Dear colleague,

A sloping facet on a silicon fin throws light sideways into resist that the mask leaves dark, and a resist line is notched where this light crosses its edge. I shall derive for you how far the light gets and how much linewidth it removes, once with rays and once with waves. The result has three parts:

$$\theta=2\varphi,\qquad X_{\max}=D\tan 2\varphi,\qquad \Delta x\simeq\frac{f}{\mathrm{ILS}}.\tag{1}$$

A facet tilted by $\varphi$ from the horizontal sends vertical light out at the angle $\theta$ from the upward vertical. For a tilt below 45°, a ray reflected at depth $D$ or less travels sideways by at most $X_{\max}$ before it meets the resist surface. An added dose that is a small fraction $f$ of the dose at a resist edge moves that edge by $\Delta x$, where ILS is the image log slope.

## The model and its conventions

Let $x$ run across the fin, $y$ along it and $z$ upward. Nothing depends on $y$. The implant resist has a flat surface at $z=0$, and depth is $d=-z$. The resist is uniform, with a real refractive index $n$, so attenuation is left out. Light of vacuum wavelength $\lambda$ travels vertically downward in it with wavenumber $k=2\pi n/\lambda$.

The model fin has a vertical upper wall, which intercepts no vertical ray, and a lower wall that tapers outward as a plane facet. The facet has tilt $0<\varphi<\pi/4$ and height $h<D$. It descends toward $+x$ and meets the floor at its foot, which lies at $x=0$ and depth $D$. Its horizontal width is $b=h\cot\varphi$, and its point at $x=\xi$ has the depth

$$D_\xi=D+\xi\tan\varphi,\qquad -b\le\xi\le0.\tag{2}$$

The facet reflects specularly with a power reflectance $\rho$, which includes the effect of any coating. The floor and the resist surface are taken as non-reflecting, and no other fin stands in the reflected light. By the reach I mean the lateral distance that this light covers up to its first arrival at the resist surface.

The dose of a beam is its time-integrated irradiance on a plane normal to the beam. The bake after exposure is represented by a convolution of the dose with a normalised Gaussian of standard deviation $\sigma$ along each axis. After this blur the direct image gives the dose $E_0I(x)$, taken as independent of depth, where $I$ is smooth and positive and equals 1 in open areas. The facet lies in an open area and receives $E_0$.

The resist is of positive tone with a sharp threshold: it is removed where the blurred dose exceeds $E_{\rm th}$. The edge of the line that faces the fin has its nominal position at $x_e>0$, defined by $E_0I(x_e)=E_{\rm th}$. The open side is $x<x_e$, so $I'(x_e)<0$, and a positive $\Delta x$ means lost resist. For an added dose $E_{\rm add}$ at the edge I define

$$\mathrm{ILS}=\left|\frac{d\ln I}{dx}\right|_{x_e},\qquad f=\frac{E_{\rm add}}{E_{\rm th}}.\tag{3}$$

Thus $f$ is referred to the dose at the edge. If you quote stray light as a fraction of the open-area dose, divide that fraction by $I(x_e)$ to obtain $f$.

## First derivation: rays and the threshold crossing

### Direction

Take a point $(x,-d)$ in the resist above the plane of the facet. A path that starts on the incident wavefront $z=0$, descends vertically to the facet at $\xi$ and then runs straight to this point has the length

$$L(\xi)=D_\xi+\ell,\qquad \ell=\sqrt{(x-\xi)^2+(D_\xi-d)^2}.$$

The index is uniform, so Fermat's principle requires $L$ to be stationary in $\xi$. The second leg makes the angle $\theta$ with the upward vertical, where $\sin\theta=(x-\xi)/\ell$ and $\cos\theta=(D_\xi-d)/\ell$. Since $dD_\xi/d\xi=\tan\varphi$,

$$\frac{dL}{d\xi}=\tan\varphi-\sin\theta+\tan\varphi\cos\theta=2\cos^2\frac{\theta}{2}\left(\tan\varphi-\tan\frac{\theta}{2}\right).$$

The zero at $\theta=\pi$ describes a ray that continues into the silicon. The reflected ray belongs to the other zero, $\theta=2\varphi$.

This ray rises when $\cos2\varphi>0$, which is the condition $\varphi<\pi/4$. At $\varphi=\pi/4$ it runs horizontally, and from a steeper wall it descends, so that in neither case does this leg end at the resist surface.

### Reach

A ray reflected at $\xi$ has to climb through the height $D_\xi$, and meanwhile it moves sideways by $D_\xi\tan2\varphi$. It meets the surface at

$$X(\xi)=\xi+D_\xi\tan2\varphi=D\tan2\varphi+\frac{\xi}{\cos2\varphi},\tag{4}$$

where I used (2) and $1+\tan\varphi\tan2\varphi=1/\cos2\varphi$. Both the distance travelled and the arrival point increase with $\xi$. Both are therefore greatest for the ray from the foot, $\xi=0$, and

$$X_{\max}=D\tan2\varphi.\tag{5}$$

An edge with $x_e>X_{\max}$ receives no reflected ray at any depth. For a nearer edge, the ray from $\xi$ crosses the plane $x=x_e$ at the depth

$$d(\xi)=D_\xi-(x_e-\xi)\cot2\varphi=D-x_e\cot2\varphi+\frac{\xi}{\sin2\varphi},\tag{6}$$

provided this is positive. The lit band on the nominal sidewall thus has its lower boundary at the depth $D-x_e\cot2\varphi$. It extends upward by $b/\sin2\varphi$, or to the surface if that comes first. This band is the place of the notch.

### Added dose

Two incident rays a distance $d\xi$ apart bound a tube that carries the energy $E_0\,d\xi$ per unit length of fin. By (4) the reflected rays meet a horizontal plane a distance $d\xi/\cos2\varphi$ apart. They are inclined by $2\varphi$, so their perpendicular separation is this distance times $\cos2\varphi$, which is $d\xi$ again. The tube keeps its width and carries the fraction $\rho$ of its energy, and the reflected dose is $\rho E_0$.

In this route I add the doses of the two beams and treat the reflected beam as uniform over the range of the blur, which then leaves it unchanged. Inside the lit band,

$$E_{\rm add}=\rho E_0,\qquad f=\frac{\rho}{I(x_e)}.\tag{7}$$

### Edge shift

The new edge lies where the total dose equals the threshold, $E_0I(x_e+\Delta x)+fE_{\rm th}=E_{\rm th}$. With $E_{\rm th}=E_0I(x_e)$ this becomes

$$I(x_e+\Delta x)=(1-f)\,I(x_e).\tag{8}$$

Because $I'(x_e)\neq0$, the implicit function theorem gives a smooth solution $\Delta x(f)$ that vanishes at $f=0$. Expand the left side about $x_e$, divide by $I(x_e)$ and use $I'/I=-\mathrm{ILS}$:

$$-\mathrm{ILS}\,\Delta x+\frac{I''}{2I}\,\Delta x^2+\dots=-f.$$

The terms of first order in $f$ give $\Delta x=f/\mathrm{ILS}$. Putting this into the quadratic term gives the next order,

$$\Delta x=\frac{f}{\mathrm{ILS}}+\frac{I''}{2I\,\mathrm{ILS}^3}\,f^2+O(f^3),\tag{9}$$

with $I$ and $I''$ taken at $x_e$. This completes (1) by the first route. The quadratic term is small against the linear one when $f|I''|/(2I\,\mathrm{ILS}^2)\ll1$. For $f\ge1$, equation (8) has no solution: the reflected dose reaches the threshold by itself, and the resist clears throughout the beam.

## Second derivation: waves and the surviving width

### Direction

Let the electric field point along the fin, with complex amplitude $u(x,z)$ and time factor $e^{-i\omega t}$. In the resist Maxwell's equations reduce to the Helmholtz equation

$$\left(\partial_x^2+\partial_z^2+k^2\right)u=0.$$

Extend the facet to an unbounded plane. In $(x,z)$ components its unit tangent is $\mathbf t=(\cos\varphi,-\sin\varphi)$, and its unit normal into the resist is $\mathbf m=(\sin\varphi,\cos\varphi)$. The silicon and its coating are unchanged by a translation along $\mathbf t$. The boundary conditions can then hold along the whole plane if, and only if, the incident and reflected waves have the same wavenumber along $\mathbf t$, since exponentials with different wavenumbers are linearly independent.

The incident wave vector $(0,-k)$ has the component $k\sin\varphi$ along $\mathbf t$. The reflected wave vector has length $k$ by the Helmholtz equation, so I write it as $k(\sin\theta,\cos\theta)$. Its components along $\mathbf t$ and $\mathbf m$ are $k\sin(\theta-\varphi)$ and $k\cos(\theta-\varphi)$. A matched wave that leaves the facet obeys

$$\sin(\theta-\varphi)=\sin\varphi,\qquad\cos(\theta-\varphi)>0,$$

and hence $\theta=2\varphi$. Its amplitude is $r$ times that of the incident wave, with $|r|^2=\rho$. Its vertical wavenumber $k\cos2\varphi$ is positive for $\varphi<\pi/4$.

### Reach

To give the light a position, form a packet of nearly vertical plane waves that are all in phase at the facet point $\xi$. Take $r$ as constant over their narrow range of directions. The reflected components are then in phase at the same point. With coordinates $x'=x-\xi$ and $\zeta=z+D_\xi$ measured from that point, the reflected field is, up to a constant factor,

$$u_{\rm r}=\frac{1}{\sqrt{2\pi}}\int A(q)\,e^{iqx'+i\kappa\zeta}\,dq,\qquad\kappa=\sqrt{k^2-q^2}.$$

The spectrum $A$ is real and smooth, vanishes outside an interval lying within $|q|<k$, and is normalised by $\int A^2dq=1$. Angle brackets will denote averages with the weight $A^2$. I choose the packet so that $\langle q\rangle=k\sin2\varphi$, the value just found for vertical incidence, and I call the standard deviation of $q$ by the name $s$.

At fixed $\zeta$ the Fourier transform of $u_{\rm r}$ is $Ae^{i\kappa\zeta}$, and multiplication by $x'$ corresponds to the operator $i\,d/dq$. Since $d\kappa/dq=-q/\kappa$,

$$i\frac{d}{dq}\left(Ae^{i\kappa\zeta}\right)=\left(iA'+\zeta\,\frac{q}{\kappa}\,A\right)e^{i\kappa\zeta}.\tag{10}$$

Parseval's theorem and $\int AA'\,dq=0$ give the centroid of $|u_{\rm r}|^2$ on a horizontal plane:

$$\overline{x'}=\int x'\,|u_{\rm r}|^2dx'=\zeta\left\langle\frac{q}{\kappa}\right\rangle.$$

At $q=k\sin2\varphi$ the function $q/\kappa$ equals $\tan2\varphi$. Its first derivative there is $1/(k\cos^32\varphi)$, and its second is $3\sin2\varphi/(k^2\cos^52\varphi)$. Expand it about this point and average, so that the linear term drops out. At the resist surface, $\zeta=D_\xi$, the result is

$$\overline{x'}=D_\xi\tan2\varphi\left[1+\frac{3s^2}{2k^2\cos^42\varphi}+O\!\left(\frac{s^3}{k^3}\right)\right].\tag{11}$$

In the limit $s/k\to0$ the packet moves sideways by $D_\xi\tan2\varphi$. As $D_\xi\le D$, this is at most $D\tan2\varphi$, which is the reach in (1).

The same calculation tells you how sharply the arrival point is defined. The integral of the squared modulus of (10) is the second moment of $x'$. Subtracting the square of the centroid leaves the variance of the packet,

$$w_{\rm p}^2=\int A'^2dq+\zeta^2\left[\left\langle\frac{q^2}{\kappa^2}\right\rangle-\left\langle\frac{q}{\kappa}\right\rangle^2\right].$$

The Fourier uncertainty inequality makes the first term at least $1/(4s^2)$. To leading order in $s$ the second term is $\zeta^2s^2/(k^2\cos^62\varphi)$. A sum of two positive numbers is at least twice their geometric mean, so to this order a packet reflected at depth $D$ arrives with

$$w_{\rm p}\ge w_{\min}=\sqrt{\frac{D}{k\cos^32\varphi}}.\tag{12}$$

At fixed tilt, $w_{\min}/X_{\max}$ falls as $(kD)^{-1/2}$. A sharp reach is therefore the limit $kD\to\infty$ of the wave result.

### Added dose

Here the fields add, and the dose is $E_0|u|^2$. Near the edge I write the direct field as $a(x)e^{-ikz}$, with $|a|\le1$ and with $I$ the blurred form of $|a|^2$. I take the reflected field there to be the plane wave $r\,e^{ik(x\sin2\varphi+z\cos2\varphi)}$, with a constant phase absorbed in $r$. Then

$$|u|^2=|a|^2+\rho+2\,\mathrm{Re}\left[a^*r\,e^{ikx\sin2\varphi}\,e^{iGz}\right],$$

where $G=k(1+\cos2\varphi)=2k\cos^2\varphi$. The last term is a fringe pattern of vertical period $2\pi/G$.

The blur along $z$ multiplies $e^{iGz}$ by the Fourier transform of the Gaussian, $e^{-G^2\sigma^2/2}$. The blur along $x$ is an average with positive weights, so it cannot raise the modulus of $a^*r\,e^{ikx\sin2\varphi}$ above $\sqrt\rho$. After the bake, the ratio of the fringe term to the steady term $\rho$ is therefore at most

$$\chi=\frac{2}{\sqrt\rho}\,\exp\left(-2k^2\sigma^2\cos^4\varphi\right).\tag{13}$$

The added dose lies between $\rho E_0(1-\chi)$ and $\rho E_0(1+\chi)$. For $\chi\ll1$ it is $\rho E_0$, in agreement with (7).

### Linewidth loss

Instead of following an edge, I now count the resist that survives at a given depth. Let the added dose be $\varepsilon g(x)$, with $g$ continuous and $\varepsilon$ a small parameter. With the unit step function $\Theta$, the width of the line is

$$W(\varepsilon)=\int\Theta\big(E_{\rm th}-E_0I(x)-\varepsilon g(x)\big)\,dx.$$

The integral covers one line and ends in cleared resist on both sides. The derivative of the step is Dirac's delta function, so

$$\left.\frac{dW}{d\varepsilon}\right|_{0}=-\int g(x)\,\delta\big(E_{\rm th}-E_0I(x)\big)\,dx=-\sum_j\frac{g(x_j)}{E_0|I'(x_j)|}.$$

The sum runs over the two nominal edges $x_j$, at which $I'$ must not vanish. At each of them $E_0|I'(x_j)|=E_{\rm th}\,\mathrm{ILS}_j$ and $f_j=\varepsilon g(x_j)/E_{\rm th}$. To first order the change of width is

$$\Delta W\simeq-\sum_j\frac{f_j}{\mathrm{ILS}_j}.\tag{14}$$

Each term comes from the neighbourhood of one edge and is the distance by which that edge retreats. This completes (1) by the second route. If the far edge receives no added dose, the line narrows by $f/\mathrm{ILS}$ and its centre moves away from the fin by half that amount. If both edges have the same $f$ and the same slope, it narrows by $2f/\mathrm{ILS}$ and its centre stays in place.

## What each route assumes

**Both routes** use vertical illumination, a uniform resist without attenuation, a flat resist surface, and a single specular reflection at a plane facet with $\varphi<\pi/4$. Both use a depth-independent direct image, a Gaussian blur and a sharp threshold. Both need a nonzero image slope at the edge, and both obtain $f/\mathrm{ILS}$ as the term of first order in the added dose.

**The ray route** assumes geometrical optics, in which the reflected beam has sharp boundaries. It assumes that doses add without interference. It also assumes that the added dose is constant over the range of the blur and over the interval that the edge crosses. From these premises it obtains the reach as a strict bound, the depth range (6) of the notch, and equation (8) for the shift at finite $f$.

**The wave route** assumes monochromatic light polarised along the fin and a facet that can be treated as an unbounded plane. For the reach it assumes a narrow spectrum over which $r$ is constant. For the dose it assumes a plane reflected wave, a blur that acts as in unbounded resist, and $\chi\ll1$. From these premises it obtains the reach as the displacement of a centroid, with the spread (12). It derives the addition of doses, with the error bound (13), and in (14) it allows the added dose to vary across the line.

## Numbers for a model fin

Take ArF light of wavelength 193 nm and an assumed resist index of 1.7. Assume a facet of tilt 20° and height 100 nm whose foot lies 500 nm below the resist surface, and a nominal edge 200 nm from the foot. All the results below belong to this model.

The facet is 275 nm wide, and its light leaves at 40° from the vertical. By (5) the reach is 420 nm, so the edge lies within it. By (6) the lit band begins 262 nm below the surface. Its full height would be 427 nm, which exceeds that depth, so the notch runs up to the top of the line. The rays would miss this edge for a tilt below $\tfrac12\arctan(x_e/D)$, which is 10.9°.

For a packet reflected at depth $D$ from the facet extended to an unbounded plane, the least spread (12) is 142 nm, or 0.34 of the reach.

For the blurred image near the edge, assume

$$I(x)=\tfrac12\,\mathrm{erfc}\!\left(\frac{x-x_e}{\sqrt2\,w}\right),$$

with an assumed width $w$ of 60 nm and the threshold at $E_0/2$. At the foot of the facet $I$ is 0.9996, which I take as open. The log slope is $\sqrt{2/\pi}/w$, or 0.0133 per nm, and (7) gives $f=2\rho$. Equation (8) becomes

$$\mathrm{erf}\!\left(\frac{\Delta x}{\sqrt2\,w}\right)=f.$$

Since $I''(x_e)=0$, the quadratic term of (9) vanishes for this profile. The table compares the linear law with the root of (8) for four assumed reflectances.

| Assumed $\rho$ | $f$ | $f/\mathrm{ILS}$ (nm) | Root of (8) (nm) |
|---|---|---|---|
| 0.01 | 0.020 | 1.50 | 1.50 |
| 0.05 | 0.10 | 7.52 | 7.54 |
| 0.1 | 0.20 | 15.04 | 15.20 |
| 0.25 | 0.50 | 37.60 | 40.47 |

At the reflectance 0.05 the two shifts agree to better than one percent. The fringes have a vertical period of 64.3 nm, and with an assumed blur $\sigma$ of 35 nm, equation (13) limits them at this reflectance to 2.6 percent of the added dose.

A line whose far edge receives no reflected light thus loses 7.5 nm of width inside the lit band at that reflectance. If you can tolerate a loss $\Delta x$ of 5 nm, the geometrical model gives you two ways to meet it. You can place the edge more than 420 nm from the foot of the facet, or you can keep the reflectance below the first-order limit $I(x_e)\,\mathrm{ILS}\,\Delta x$, which is 0.033.

The root of (8) bends upward from the linear law only as $\rho$ approaches $1/2$, where $f=1$ and the reflected dose reaches the threshold by itself. The figure shows both shifts against the reflectance on logarithmic axes, for an edge inside the lit band with an image width $w$ of 60 nm and the threshold at $E_0/2$. Where they cross the tolerated loss of 5 nm the two curves practically coincide, so the first-order limit is accurate enough for this tolerance.

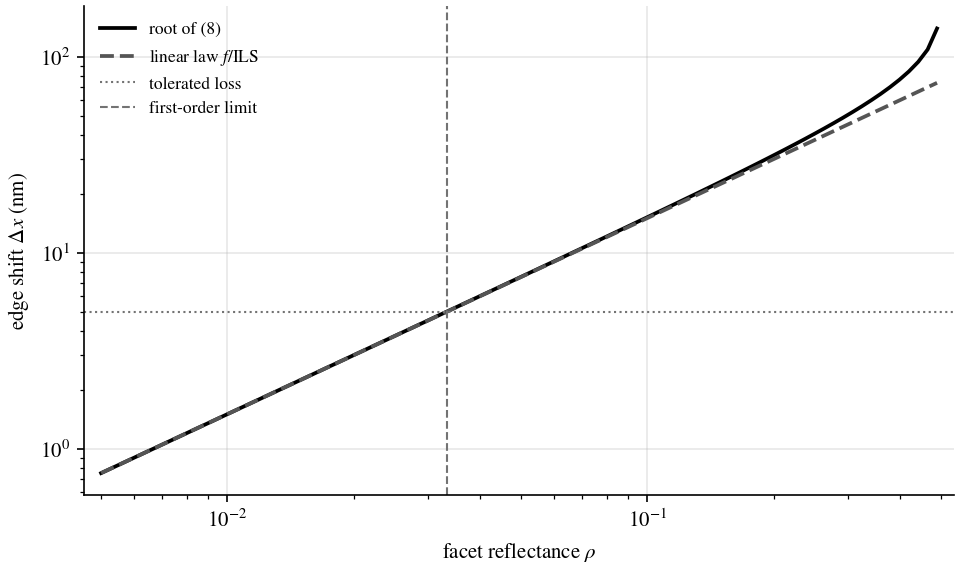

